# Rotation averaging of exponential axial depletion

## Problem

Silicon is grown epitaxially from SiHCl₃ in H₂ on a wafer of radius $a$ in a horizontal single-wafer reactor. The gas is depleted along the flow direction, and the wafer rotates about its centre.

1. Show that the growth rate on a stationary wafer has the form $R_0e^{-x/L}$, and express $L$ through the reactor parameters.
2. Write the growth rate of a rotating wafer, averaged over one turn, as an integral.
3. Evaluate this integral.
4. Find the edge excess for $a\ll L$, with bounds on the error.
5. Compare the rotating with the stationary wafer.
6. Bound the error that arises when growth stops within a turn.
7. Evaluate the results for a wafer of diameter 200 mm.

## Premises and conventions

**Coordinates.** The laboratory axis $x$ points downstream, with $x=0$ at the wafer centre. The height above the wafer is $s$, with $0<s<H$, where $H$ is the channel height. A point on the wafer has the distance $r$ from the centre.

**Gas.**

- The flow and the concentration field are steady and do not vary across the channel width.
- SiHCl₃ is carried downstream by the flow alone; diffusion along $x$ is left out of the model.
- The mean gas velocity $U$ is the same at all $x$ considered.
- SiHCl₃ is consumed at the channel floor, which includes the wafer. The ceiling and the gas phase consume none.

**Surface.** The net reaction is

$$\mathrm{SiHCl_3+H_2\rightarrow Si+3\,HCl},$$

so each SiHCl₃ molecule consumed adds one silicon atom to the floor. The consumption per area and time is $k\,c_b$. Here $c_b$ is the flow-weighted mean concentration defined in part 1, and $k$ is a constant effective rate coefficient, which includes transport to the surface.

**Rotation.** The wafer turns about its centre at constant angular velocity $\Omega>0$. Rotation leaves the gas flow, the temperature and the concentration field unchanged in the laboratory frame. The growth rate at a wafer point is therefore the stationary rate at its momentary laboratory position.

**Edge excess.** This is the growth rate at $r=a$ minus that at $r=0$, divided by the rate at $r=0$. Both rates are averaged over a turn.

## Solution

### 1. The stationary profile

Let $u(s)$ be the gas velocity and $c(x,s)$ the number of SiHCl₃ molecules per volume. The flow-weighted mean concentration is defined by

$$UH\,c_b(x)=\int_0^H u(s)\,c(x,s)\,ds .$$

The right-hand side is the number of molecules passing position $x$ per time and per channel width. In the steady state, its decrease between $x$ and $x+dx$ equals the consumption on the floor strip of length $dx$:

$$-UH\,\frac{dc_b}{dx}=k\,c_b .$$

Separating the variables and integrating from the wafer centre gives

$$c_b(x)=c_b(0)\,e^{-x/L},\qquad L=\frac{UH}{k}.$$

Let $v$ be the crystal volume per silicon atom. The film thickness then grows at the rate $v\,k\,c_b$, so that

$$R_s(x)=R_0\,e^{-x/L},\qquad R_0=v\,k\,c_b(0).$$

Thus $R_0$ is the rate at the wafer centre. The upstream half, $x<0$, grows faster than the centre, and the downstream half grows more slowly.

### 2. The average over one turn

Let a wafer point have the polar angle $\varphi$ at time zero, measured from the downstream axis. At time $t'$ its angle is $\theta=\varphi+\Omega t'$, and its laboratory coordinate is

$$x(t')=r\cos(\varphi+\Omega t').$$

With $\rho=r/L$, the thickness grown up to time $t$ is

$$h(r,\varphi,t)=R_0\int_0^t e^{-\rho\cos(\varphi+\Omega t')}\,dt' .$$

One turn takes the time $2\pi/\Omega$. Substituting $\theta=\varphi+\Omega t'$, with $dt'=d\theta/\Omega$, and dividing by the duration of the turn gives

$$\bar R(r)=\frac{R_0}{2\pi}\int_{\varphi}^{\varphi+2\pi}e^{-\rho\cos\theta}\,d\theta
=\frac{R_0}{2\pi}\int_0^{2\pi}e^{-\rho\cos\theta}\,d\theta .$$

The last step holds because the integrand has period $2\pi$. The average is therefore independent of $\varphi$: after a whole number of turns the thickness profile is rotationally symmetric.

### 3. Evaluation of the integral

Expand the exponential:

$$e^{-\rho\cos\theta}=\sum_{m=0}^{\infty}\frac{(-\rho)^m}{m!}\cos^m\theta .$$

The magnitude of the $m$-th term is at most $\rho^m/m!$, and these bounds have the finite sum $e^\rho$. The series thus converges uniformly in $\theta$ and may be integrated term by term.

For odd $m$, the shift $\theta\to\theta+\pi$ reverses the sign of $\cos^m\theta$, so its average over a turn is zero. For even $m=2n$, write the cosine through exponentials and use the binomial theorem:

$$\cos^{2n}\theta=\frac{1}{4^n}\sum_{j=0}^{2n}\binom{2n}{j}e^{i(2n-2j)\theta}.$$

Over a full turn, each exponential with a nonzero exponent averages to zero. The term $j=n$ remains:

$$\frac{1}{2\pi}\int_0^{2\pi}\cos^{2n}\theta\,d\theta
=\frac{1}{4^n}\binom{2n}{n}=\frac{(2n)!}{4^n(n!)^2}.$$

Inserting this in the series cancels the factor $(2n)!$:

$$\frac{\bar R(r)}{R_0}=\sum_{n=0}^{\infty}\frac{\rho^{2n}}{(2n)!}\,\frac{(2n)!}{4^n(n!)^2}
=\sum_{n=0}^{\infty}\frac{(\rho^2/4)^n}{(n!)^2}.$$

This is the power series of the modified Bessel function $I_0$. Hence

$$\boxed{\bar R(r)=R_0\,I_0\!\left(\frac{r}{L}\right)}$$

All coefficients are positive, so $\bar R$ increases with $r$. After a whole number of turns, the film is therefore thinnest at the centre and thickest at the edge.

### 4. The edge excess

Set $z=a/L$ and $q=z^2/4=a^2/(4L^2)$. Since $I_0(0)=1$, the edge excess is

$$\varepsilon=\frac{\bar R(a)-\bar R(0)}{\bar R(0)}=I_0(z)-1
=q+\frac{q^2}{4}+\sum_{n=3}^{\infty}\frac{q^n}{(n!)^2}.$$

The remaining sum is positive, which gives the lower bound $\varepsilon-q>q^2/4$.

For an upper bound, put $n=j+2$ in all terms beyond the first power of $q$. Because $(j+2)!=(j+2)(j+1)\,j!\ge 2\,j!$, with equality at $j=0$ and strict inequality for $j\ge1$,

$$\varepsilon-q=\sum_{j=0}^{\infty}\frac{q^{j+2}}{[(j+2)!]^2}
<\frac{q^2}{4}\sum_{j=0}^{\infty}\frac{q^j}{(j!)^2}=\frac{q^2}{4}\,I_0(z).$$

Division of both bounds by $q$ gives

$$\frac q4<\frac{\varepsilon-q}{q}<\frac q4\,I_0(z).$$

Both bounds tend to zero with $z$. Therefore

$$\boxed{\varepsilon\simeq\frac{a^2}{4L^2}\qquad(a\ll L)}$$

and this expression lies below the full value $I_0(a/L)-1$. With $L=UH/k$ it becomes

$$\varepsilon\simeq\left(\frac{ka}{2UH}\right)^2 .$$

In this leading order, doubling $U$ at fixed $H$ and $k$ reduces the edge excess to one quarter.

### 5. Comparison with the stationary wafer

**Edge-to-edge difference.** On a stationary wafer, the rates at the upstream edge $x=-a$ and the downstream edge $x=a$ differ, relative to the centre, by

$$\Delta=e^{z}-e^{-z}=2\sinh z=2z+O(z^3).$$

The ratio of the edge excess under rotation to this difference is

$$\frac{\varepsilon}{\Delta}=\frac{z^2/4+O(z^4)}{2z+O(z^3)}=\frac z8+O(z^3).$$

The change from first to second order follows from pairing positions half a turn apart. At such positions $x$ has opposite signs, and the mean of the two rates is

$$\frac{R_0}{2}\left(e^{-\rho\cos\theta}+e^{\rho\cos\theta}\right)
=R_0\cosh(\rho\cos\theta)
=R_0\left(1+\frac{\rho^2\cos^2\theta}{2}+\dots\right).$$

The linear term has cancelled. The average of $\cos^2\theta$ is $1/2$, so the quadratic term contributes $\rho^2/4$. Rotation thus removes the linear slope of the depletion profile and leaves the effect of its curvature.

The cancellation of the linear term is visible in the growth rates along the diameter parallel to the flow, plotted in units of $R_0$ against $x/L$, with $r=|x|$ for the rotating wafer. The stationary rate falls steadily downstream, whereas the turn-averaged rate is symmetric about the centre and rises gently towards both sides.

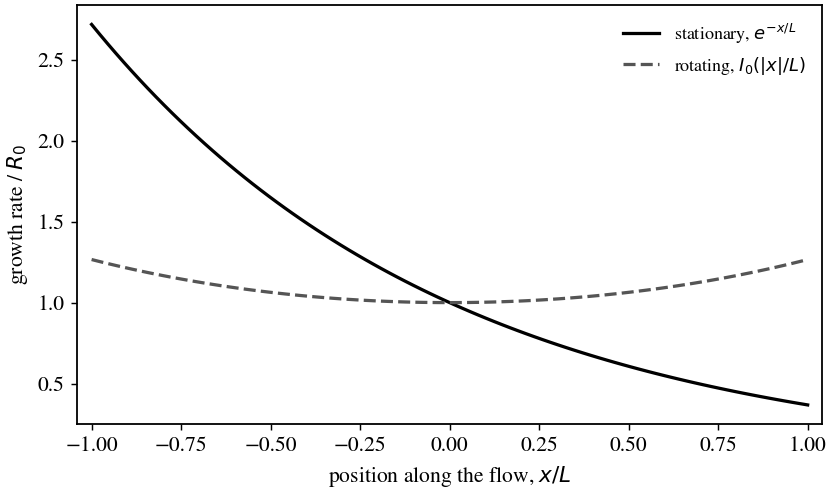

**Area mean.** The mean rate over the rotating wafer is

$$\langle R\rangle=\frac{2}{a^2}\int_0^a\bar R(r)\,r\,dr .$$

The average of $r^{2n}$ over the wafer area is $a^{2n}/(n+1)$. Termwise integration gives

$$\frac{\langle R\rangle}{R_0}=\sum_{n=0}^{\infty}\frac{q^n}{(n!)^2(n+1)}
=\sum_{n=0}^{\infty}\frac{q^n}{n!\,(n+1)!}=\frac{2I_1(z)}{z},$$

where the last step uses the power series

$$I_1(z)=\sum_{n=0}^{\infty}\frac{(z/2)^{2n+1}}{n!\,(n+1)!}.$$

The area mean of the stationary rate has the same value: its integral over the polar angle at fixed $r$ is $2\pi\bar R(r)$. Rotation therefore redistributes the growth without changing its total.

### 6. Growth that stops within a turn

Let $\nu=\Omega t/(2\pi)$ be the number of turns, not necessarily whole. Define the deviation of the momentary rate from its average, in units of $R_0$:

$$f(\theta)=e^{-\rho\cos\theta}-I_0(\rho),\qquad \int_0^{2\pi}f(\theta)\,d\theta=0 .$$

Completed turns contribute nothing to the integral of $f$. If the unfinished turn covers an arc $A$, then

$$h=R_0\,t\,I_0(\rho)\,(1+\delta),\qquad
\delta=\frac{1}{2\pi\nu\,I_0(\rho)}\int_A f(\theta)\,d\theta .$$

**Length of the arc.** The integrals of $f$ over $A$ and over the rest of the circle have equal magnitude and opposite sign. One of these two arcs has a length of at most $\pi$. Hence the magnitude of the integral is at most $\pi$ times the maximum of $|f|$.

**Maximum of $|f|$.** The function $f$ lies between $e^{-\rho}-I_0(\rho)$ and $e^{\rho}-I_0(\rho)$. The pairing in part 5 shows that $I_0(\rho)$ is the average of $\cosh(\rho\cos\theta)$, so $I_0(\rho)\le\cosh\rho$. This is equivalent to

$$I_0(\rho)-e^{-\rho}\le e^{\rho}-I_0(\rho),$$

and therefore $|f|\le e^\rho-I_0(\rho)$.

Combining the two steps gives

$$|\delta|\le\frac{1}{2\nu}\left(\frac{e^\rho}{I_0(\rho)}-1\right).$$

At fixed $\rho$ this bound falls as the inverse of the number of turns.

### 7. Numerical illustration

**Data.** The silicon wafer has a diameter of 200 mm, hence $a=$ 100 mm. It rotates at 0.5 turns per second, and growth lasts 121 s.

The model reactor has an assumed mean gas velocity $U=$ 0.5 m/s, an assumed channel height $H=$ 20 mm, an assumed rate coefficient $k=$ 20 mm/s and an assumed central growth rate $R_0=$ 30 nm/s. The results below belong to this model.

**Depletion length.** From part 1,

$L=UH/k=$ 500 mm, and $z=a/L=$ 0.200.

**Edge excess.** The leading expression gives

$a^2/(4L^2)=$ 1.000 %,

and the full expression gives

$I_0(a/L)-1=$ 1.003 %.

The difference between them, divided by the leading expression, is 0.250 %.

**Thickness.** The rotating-wafer values in the table are $\bar R\,t$, and the stationary values are $R_s\,t$.

| Position | Thickness in nm |
|---|---|
| Centre, with or without rotation | 3630.0 |
| Edge, rotating | 3666.4 |
| Area mean, with or without rotation | 3648.2 |
| Upstream edge, stationary | 4433.7 |
| Downstream edge, stationary | 2972.0 |

With the turn-averaged rate, the edge is thicker than the centre by 36.4 nm. Without rotation the two opposite edges differ by 1462 nm. The ratio of these differences is 0.0249, and its leading expression $z/8$ gives 0.0250.

**Unfinished turn.** The wafer makes $\nu=$ 60.5 turns, so half a turn remains after the completed ones. At the edge, part 6 gives $|\delta|\le$ 0.173 %.

For the edge point with $\varphi=\pi/2$, the remaining half turn runs from $\theta=\pi/2$ to $3\pi/2$, on the upstream side. Integration of $f$ over this arc gives $\delta=$ 0.105 %. The opposite edge point covers the complementary arc and has the deviation $-\delta$.

Even with the largest negative deviation allowed by the bound, the edge film is 0.828 % thicker than the film at the centre. The edge is therefore thicker than the centre at every polar angle, and its turn-averaged excess is 1.00 %.